# Appendix: Harmonic-mean etch per cycle of a compound

## 1. Premises and notation

A compound is etched in repeated cycles. In each cycle a modification step converts a surface layer, and a removal step then takes part of that layer away. The derivation rests on five premises.

1. **Fixed capacity.** Just before every removal step the modified layer holds $N$ atoms of the compound per area. Atoms supplied by the reactant, such as chlorine, are not counted.
2. **First-order removal.** The removal step takes away the fraction $p_i$ of the atoms of element $i$ in the layer, with $0<p_i\le 1$. The fraction is the same in every cycle and does not depend on the composition of the layer.
3. **Mixing.** All atoms of one element in the layer have the same chance of removal, whether they entered it recently or long ago.
4. **Stoichiometric refilling.** The modification step restores the capacity $N$ by taking in atoms from the bulk below. These atoms have the bulk atomic fractions $x_i>0$, with $\sum_i x_i=1$.
5. **No other exchange.** Atoms of the compound leave through the removal step alone and enter from the bulk alone. All amounts are averages over the area.

Let $n_i^{(k)}$ be the number of atoms of element $i$ per area in the layer, after $k$ completed cycles and just before the next removal step. The total loss in that next cycle is

$$R^{(k)}=\sum_j p_j n_j^{(k)} .$$

Quantities without an upper index belong to the steady state. Sums run over all elements of the compound.

## 2. Balance over one cycle

The removal step leaves $(1-p_i)n_i^{(k)}$ atoms of element $i$. By premise 1 the refilling supplies as many atoms as were lost, $R^{(k)}$ in total, and by premise 4 the share $x_i$ of them belongs to element $i$. Hence

$$n_i^{(k+1)}=(1-p_i)\,n_i^{(k)}+x_i\sum_j p_j n_j^{(k)} .$$

Summation over $i$ gives $\sum_i n_i^{(k+1)}=N-R^{(k)}+R^{(k)}=N$, so the balance preserves the capacity.

## 3. Steady state

In the steady state $n_i^{(k+1)}=n_i^{(k)}=n_i$. The balance reduces to

$$p_i n_i=x_i R .$$

The left side is the loss of element $i$ and the right side is its supply. The removed material therefore has the bulk composition, even if the layer does not. Division by $p_i$ gives

$$n_i=R\,\frac{x_i}{p_i}.$$

The unknown $R$ follows from the capacity:

$$N=\sum_i n_i=R\sum_i\frac{x_i}{p_i}.$$

With the abbreviation $Q=\sum_j x_j/p_j$ the total loss per cycle is

$$\boxed{R=\frac{N}{Q}=\frac{N}{\sum_i x_i/p_i}}$$

and the surface fractions just before removal are

$$\boxed{f_i=\frac{n_i}{N}=\frac{x_i/p_i}{\sum_j x_j/p_j}}$$

The quantity $\bar p=1/Q$ is the harmonic mean of the removal fractions, weighted with the bulk fractions. Thus $R=N\bar p$.

If the bulk holds $\rho$ atoms per volume, counted over all elements, then $R$ atoms per area fill a bulk thickness $R/\rho$. The boundary between layer and bulk advances by this thickness in each cycle. In the steady state the layer itself does not change, so the outer surface recedes by the same amount. The etch per cycle is

$$h=\frac{R}{\rho}=\frac{N}{\rho\,Q}.$$

## 4. Why the mean is harmonic

An atom of element $i$ that has entered the layer is removed in its first removal step with probability $p_i$, in its second with probability $(1-p_i)p_i$, and so on. The mean number of removal steps it meets, including the one that removes it, is

$$\tau_i=\sum_{m=1}^{\infty} m\,p_i(1-p_i)^{m-1}=\frac{1}{p_i}.$$

The mean over all entering atoms is $\sum_i x_i\tau_i=Q$. The steady-state relation $N=RQ$ therefore says that the content of the layer equals the supply per cycle times the mean residence in cycles. Residence times are averaged with the weights $x_i$, and the removal fractions enter as their reciprocals.

## 5. The steady state is reached from every start

Take two layers with the same $N$, $p_i$ and $x_i$ but different compositions. Let $d_i$ be the difference of their contents of element $i$. Both contents add up to $N$, so $\sum_i d_i=0$. The balance is linear, and after one cycle the difference is

$$d_i'=(1-p_i)d_i+x_i\sum_j p_j d_j .$$

Let $p_{\min}$ be the smallest removal fraction. Since $\sum_j d_j=0$, the term $x_i p_{\min}\sum_j d_j$ can be subtracted without changing anything:

$$d_i'=(1-p_i)d_i+x_i\sum_j (p_j-p_{\min})d_j .$$

All coefficients are now non-negative. Taking absolute values, summing over $i$ and using $\sum_i x_i=1$ gives

$$\sum_i|d_i'|\le\sum_i(1-p_i)|d_i|+\sum_j(p_j-p_{\min})|d_j|=(1-p_{\min})\sum_j|d_j| .$$

The difference shrinks at least by the factor $1-p_{\min}<1$ in every cycle. If one of the two layers is the steady one, the other converges to it. The steady state is thus unique and is reached from every initial composition.

## 6. Which elements accumulate

The ratio of the surface fraction to the bulk fraction is

$$\frac{f_i}{x_i}=\frac{1/p_i}{Q}=\frac{\bar p}{p_i}.$$

An element is enriched before removal if $p_i<\bar p$ and depleted if $p_i>\bar p$. Because $1/p_i\le 1/p_{\min}$ for every element, $Q\le 1/p_{\min}$ and hence $\bar p\ge p_{\min}$. Equality requires all removal fractions to be equal. As soon as they differ, the element that is hardest to remove is enriched, and its enrichment factor $\bar p/p_{\min}$ is the largest one.

After the removal step the layer holds $(1-p_i)n_i$ atoms of element $i$ out of $N-R$ atoms in total. If at least one $p_i$ is below 1, the fractions at this moment are

$$g_i=\frac{(1-p_i)n_i}{N-R}=\frac{x_i(1/p_i-1)}{Q-1}.$$

For two elements with $p_2<1$,

$$\frac{g_1}{g_2}=\frac{f_1}{f_2}\,\frac{1-p_1}{1-p_2}.$$

If $p_1<p_2$, the last factor exceeds 1. A surface composition must therefore be stated together with the moment in the cycle to which it refers.

## 7. Which element controls the etch

Control is measured by the relative change of $R$ per relative change of one removal fraction, with $N$, the $x_j$ and the other removal fractions held fixed. From $\partial Q/\partial p_i=-x_i/p_i^2$ follows

$$C_i=\frac{\partial\ln R}{\partial\ln p_i}=-\frac{p_i}{Q}\frac{\partial Q}{\partial p_i}=\frac{x_i/p_i}{Q}=f_i .$$

The control share of an element equals its surface fraction before removal, and the shares add up to 1. The greatest control belongs to the element with the largest $x_i/p_i$.

This need not be the element with the smallest $p_i$. Take $x_1=1/10$, $p_1=1/5$ and $x_2=9/10$, $p_2=1/2$. Element 1 is harder to remove, and it accumulates from the bulk fraction $1/10$ to the surface fraction $5/23$. Yet $x_1/p_1=1/2$ is smaller than $x_2/p_2=9/5$, so element 2 has the greater control. If all bulk fractions are equal, the largest $x_i/p_i$ belongs to the smallest $p_i$, and the element hardest to remove both accumulates and has the greatest control.

For a finite change, let $p_i$ be multiplied by a factor $b$ with $bp_i\le1$. The term $x_i/p_i=f_iQ$ in $Q$ becomes $f_iQ/b$, and the other terms, which add up to $(1-f_i)Q$, stay. The loss changes by the factor

$$\frac{R_{\text{new}}}{R}=\frac{1}{1-f_i+f_i/b}.$$

All terms of $Q$ are positive, so $Q\ge x_i/p_i$ and

$$R\le \frac{N p_i}{x_i}\qquad\text{for every } i .$$

If one removal fraction $p_m$ tends to zero while the others stay fixed, the term $x_m/p_m$ dominates $Q$. Then $R/p_m\to N/x_m$ and $f_m\to1$: the etch slows down in proportion to $p_m$, and the layer fills with element $m$.

## 8. Transient of a binary compound

For two elements the balance can be solved for every cycle. Insert $n_2^{(k)}=N-n_1^{(k)}$ and use $1-x_1=x_2$:

$$n_1^{(k+1)}=(1-s)\,n_1^{(k)}+x_1p_2N,\qquad s=x_2p_1+x_1p_2 .$$

Since $0<p_i\le1$ and $x_1+x_2=1$, the quantity $s$ obeys $0<s\le1$. The fixed point is $n_1=x_1p_2N/s$. This agrees with Section 3, because multiplying the numerator and denominator of $f_1$ by $p_1p_2$ gives $f_1=x_1p_2/s$. The same multiplication gives $\bar p=p_1p_2/s$.

The deviation of $n_1^{(k)}$ from the fixed point is multiplied by $\lambda=1-s$ in each cycle. The loss $R^{(k)}=p_2N+(p_1-p_2)n_1^{(k)}$ is a linear function of $n_1^{(k)}$, so

$$R^{(k)}=R+\left(R^{(0)}-R\right)\lambda^k .$$

Let the layer start with the bulk composition, $n_i^{(0)}=x_iN$. The first loss is then set by the arithmetic mean, $R^{(0)}=N(x_1p_1+x_2p_2)$. The initial deviation of $n_1$ is

$$x_1N-\frac{x_1p_2N}{s}=\frac{x_1N(s-p_2)}{s}=\frac{x_1x_2(p_1-p_2)N}{s},$$

where $s-p_2=x_2p_1-(1-x_1)p_2=x_2(p_1-p_2)$ was used. Multiplication by $p_1-p_2$ gives

$$R^{(0)}-R=\frac{N x_1x_2(p_1-p_2)^2}{s}\ge0 .$$

The loss per cycle falls from the arithmetic to the harmonic mean, unless the two removal fractions are equal. Summing the geometric series over $M$ cycles gives the total advance of the boundary between layer and bulk:

$$D_M=\frac{1}{\rho}\left[MR+\left(R^{(0)}-R\right)\frac{1-\lambda^M}{s}\right].$$

The removed material is not stoichiometric during the transient. The balance of Section 2 can be written as

$$x_iR^{(k)}-p_in_i^{(k)}=n_i^{(k+1)}-n_i^{(k)} .$$

Its sum over all cycles telescopes to

$$\sum_{k=0}^{\infty}\left(x_iR^{(k)}-p_in_i^{(k)}\right)=N(f_i-x_i).$$

An enriched element is missing from the removed material by exactly the amount stored in the layer.

## 9. Illustration: indium phosphide with slow indium chloride removal

The model compound has the stoichiometry of InP, so $x_{\mathrm{In}}=x_{\mathrm{P}}=1/2$. Chlorination forms the modified layer, and the removal step takes away indium as chloride more slowly than phosphorus. The following parameters are assumed, and the results belong to this model:

- layer capacity $N$: 2.4 × 10¹⁵ cm$^{-2}$
- bulk atom density $\rho$: 4 × 10²² cm$^{-3}$
- removal fraction of indium $p_{\mathrm{In}}$: 0.1
- removal fraction of phosphorus $p_{\mathrm{P}}$: 0.5

**Steady etch.** The indium term $x_{\mathrm{In}}/p_{\mathrm{In}}$ is 5 and the phosphorus term $x_{\mathrm{P}}/p_{\mathrm{P}}$ is 1. Their sum $Q$ is 6, and the harmonic mean $\bar p$ is 0.167. The total loss $R$ is 4.00 × 10¹⁴ cm$^{-2}$ per cycle, half of it indium and half phosphorus. The etch per cycle $h$ is 0.100 nm.

**Surface composition and control.** The last column gives the factor by which $R$ grows if the removal fraction of that element alone is doubled.

| Element | Fraction before removal $f_i$ | Fraction after removal $g_i$ | Factor in $R$ for doubled $p_i$ |
|---|---|---|---|
| In | 0.833 | 0.900 | 1.71 |
| P | 0.167 | 0.100 | 1.09 |

Indium accumulates, and with equal bulk fractions it also has the greater control. Doubling $p_{\mathrm{P}}$ makes the removal of phosphorus complete, yet it raises the etch per cycle by a smaller factor than doubling $p_{\mathrm{In}}$ does.

**Transient.** A layer that starts with the bulk composition loses 7.20 × 10¹⁴ cm$^{-2}$ in the first cycle, which is 1.80 times the steady loss. The excess is multiplied by $\lambda$, here 0.700, in each cycle. After 13 completed cycles the relative excess over $R$ is below 0.01. Over the whole transient, indium is missing from the removed material by 8.00 × 10¹⁴ cm$^{-2}$, the amount by which the layer has been enriched.

How strongly does slow indium removal hold back the etch, in the first cycle and in the steady state? The plot shows the advance per cycle in both cases against $p_{\mathrm{In}}$, with $p_{\mathrm{P}}$ fixed at 0.5, $N$ at 2.4 × 10¹⁵ cm$^{-2}$, $\rho$ at 4 × 10²² cm$^{-3}$ and equal bulk fractions. Towards small $p_{\mathrm{In}}$ the first-cycle advance levels off, while the steady etch falls along the bound set by indium; the two advances agree only where $p_{\mathrm{In}}=p_{\mathrm{P}}$.

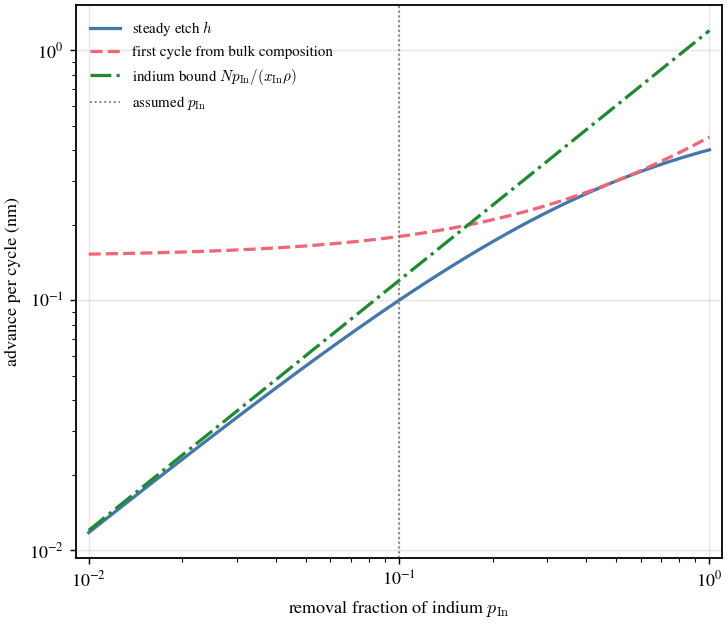

**Depth.** After 50 cycles the boundary between layer and bulk has advanced by 5.27 nm. The steady etch per cycle times the number of cycles gives 5 nm, and the difference of 0.267 nm comes from the faster initial cycles.